# Accumulating static expansion: response of the pressure to one change

## Setting and premises

Carbon dioxide is expanded from a small vessel $v$ = 50 cm³ into a closed large vessel $V$ = 5000 cm³.

- Filling pressure $p_0$ = 100 kPa, temperature $T$ = 300 K, number of cycles $n$ = 10.
- $V$ starts at vacuum.
- Ideal gas, both vessels at $T$. No leak, sorption or outgassing.
- The volumes do not depend on the valve positions.
- All pressures are absolute and are read after equalisation.

One cycle: close the valve between the vessels, top up $v$ with CO₂ to $p_0$, close the inlet, open $v$ to $V$.

## The result

The amount of gas is conserved when the valve opens in cycle $k$:

$$p_k(v+V)=p_0v+p_{k-1}V .$$

With $r=v/(v+V)$ and $q=1-r=V/(v+V)$,

$$p_k=rp_0+qp_{k-1}\quad\Rightarrow\quad p_0-p_k=q\,(p_0-p_{k-1}).$$

Each cycle multiplies the deficit $p_0-p$ by $q$. From vacuum the deficit starts at $p_0$, so

$$p_n=p_0\left(1-q^n\right)=p_0\left[1-(1-r)^n\right].$$

Inversion defines the inferred ratio

$$\hat r=1-\left(1-\frac{p_n}{p_0}\right)^{1/n}.$$

A gauge whose reading is proportional to pressure suffices, because its scale factor cancels in $p_n/p_0$. The volume ratio follows as $V/v=(1-r)/r$.

Baseline: $r$ = 0.990 %, $q^n$ = 0.905, $p_n$ = 9.47 kPa.

## Question

Each change below is made alone, starting from the baseline. What are the sign and size of the response of $p_n$, and what happens to $\hat r$?

1. $p_0$ is doubled.
2. $n$ is doubled.
3. $v$ is doubled.
4. $V$ starts with CO₂ at $p_i$ = 1 kPa instead of vacuum.
5. $v$ is held at $T_v$ = 310 K, while $V$ stays at $T$.
6. The ideal gas is replaced by a model gas with an assumed second virial coefficient $B$ = −100 cm³/mol.

For $\hat r$, the inversion formula above is used with the actual $p_0$ and $n$ of the run.

## Answers

### 1. Filling pressure doubled

**Reasoning.** The balance is linear in pressure. Every $p_k$ scales with $p_0$, so $p_n$ doubles and $\hat r$ stays.

**Calculation.** $p_n$ = 18.9 kPa.

### 2. Number of cycles doubled

**Reasoning.** More gas enters, so $p_n$ rises. The second set of cycles starts from a smaller deficit than the first, so the rise is less than twofold.

**Calculation.**

$$\frac{p_{2n}}{p_n}=\frac{1-q^{2n}}{1-q^n}=1+q^n .$$

The factor is 1.91, giving 18.0 kPa. The ratio $\hat r$ stays, since the inversion uses $2n$.

### 3. Small vessel doubled

**Reasoning.** Each cycle delivers more gas, so $p_n$ rises. Compare one shot from $2v$ with two shots from $v$. The deficit factors are

$$q'=\frac{V}{V+2v},\qquad q^2=\frac{V}{V+2v+v^2/V}.$$

Hence $q'>q^2$: the larger vessel leaves a larger deficit. The rise must be smaller than in change 2.

**Calculation.** $r'=2v/(2v+V)$ = 1.96 %. Then $p_n=p_0[1-(1-r')^n]$ = 18.0 kPa, a factor 1.90. The inferred ratio becomes $r'$, the true ratio of the new pair.

### 4. Residual gas at the start

**Reasoning.** The initial deficit is smaller by $p_i$, so $p_n$ rises. Each cycle multiplies this difference by $q$, so the final rise is smaller than $p_i$.

**Calculation.**

$$p_n=p_0-(p_0-p_i)q^n,\qquad \Delta p_n=p_iq^n .$$

The rise is 0.905 kPa. The vessels are unchanged, but the vacuum-start inversion gives a ratio that is too large:

$$\hat r-r=q\left[1-\left(1-\frac{p_i}{p_0}\right)^{1/n}\right].$$

This is 0.0995 percentage points, or 10.0 % of $r$. Reading $p_i$ removes the bias, again through a ratio of pressure differences:

$$r=1-\left(\frac{p_0-p_n}{p_0-p_i}\right)^{1/n}.$$

### 5. Small vessel warmer

Further premise: with the valve open, the pressure is uniform across the temperature step.

**Reasoning.** At the same $p_0$, warm gas is less dense. Each filling holds less gas, so $p_n$ falls.

**Calculation.** Amounts now carry the weights $v/T_v$ and $V/T$:

$$p_k\left(\frac{v}{T_v}+\frac{V}{T}\right)=p_0\frac{v}{T_v}+p_{k-1}\frac{V}{T}.$$

The recursion keeps its form, with

$$r_T=\frac{v}{v+VT_v/T}.$$

A bound on the size follows. Since $r_T/r>T/T_v$, and $1-(1-r)^n$ is concave in $r$ and zero at $r=0$, the relative fall is less than $1-T/T_v$ = 3.23 %. The formula gives a fall of 3.06 %, to 9.18 kPa. The inversion returns $r_T$, which is not the geometric ratio.

### 6. Attractive gas

The model is $p=RT\rho(1+B\rho)$, with $\rho$ the molar density and $B<0$. The filling density $\rho_0$ is the root that tends to $p_0/(RT)$ as $B\to0$:

$$\rho_0=\frac{\sqrt{1+4Bp_0/(RT)}-1}{2B}.$$

**Reasoning.** Attraction lowers the pressure by a larger fraction in the dense filling than in the expanded gas. At fixed $p_0$ the filling therefore holds more gas than an ideal one, and $p_n$ rises. The scale of the effect is $|B|p_0/(RT)$ = 0.401 %.

**Calculation.** Conservation of amount is linear in density, whatever the gas law:

$$\rho_n=\rho_0x,\qquad x=1-q^n .$$

Therefore

$$\frac{p_n}{p_0}=x\,\frac{1+B\rho_0x}{1+B\rho_0},$$

and the relative shift from the ideal value is

$$\delta=\frac{-B\rho_0\,q^n}{1+B\rho_0}.$$

Here $\delta$ = 0.366 %, positive as predicted. The ideal-gas inversion gives a ratio that is too large by 0.383 % of $r$. These sizes belong to the model gas with the assumed $B$.

## Summary

| Change | $p_n$ / kPa | Change of $p_n$ / % | $\hat r$ / % |
|---|---:|---:|---:|
| Baseline | 9.47 | 0 | 0.990 |
| 1. $p_0$ doubled | 18.9 | 100 | 0.990 |
| 2. $n$ doubled | 18.0 | 90.5 | 0.990 |
| 3. $v$ doubled | 18.0 | 89.7 | 1.96 |
| 4. Residual gas | 10.4 | 9.56 | 1.09 |
| 5. $v$ warmer | 9.18 | −3.06 | 0.958 |
| 6. Attractive gas | 9.51 | 0.366 | 0.994 |

Under the baseline premises $\hat r$ depends on neither $p_0$ nor $n$. A drift of $\hat r$ with either one therefore shows that a premise is broken. The converse does not hold: in change 5, $\hat r=r_T$ is equally independent of $p_0$ and $n$, yet differs from $v/(v+V)$.

Which of the two broken premises, residual gas or a warmer small vessel, shows up when the filling pressure is varied? The plot gives $\hat r$ against $p_0$ for the baseline and for changes 4 and 5, with $n$ = 10, $p_i$ = 1 kPa, $T_v$ = 310 K and the baseline volumes held fixed. Only the residual gas makes $\hat r$ drift, falling towards the baseline as $p_0$ rises; the warmer vessel gives a flat line below the baseline.

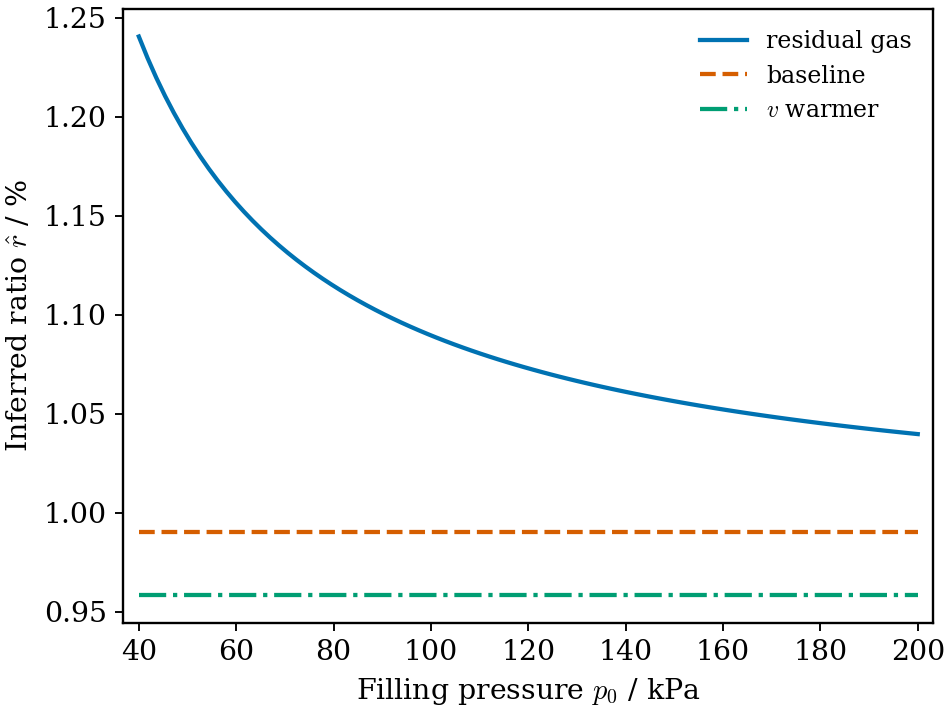

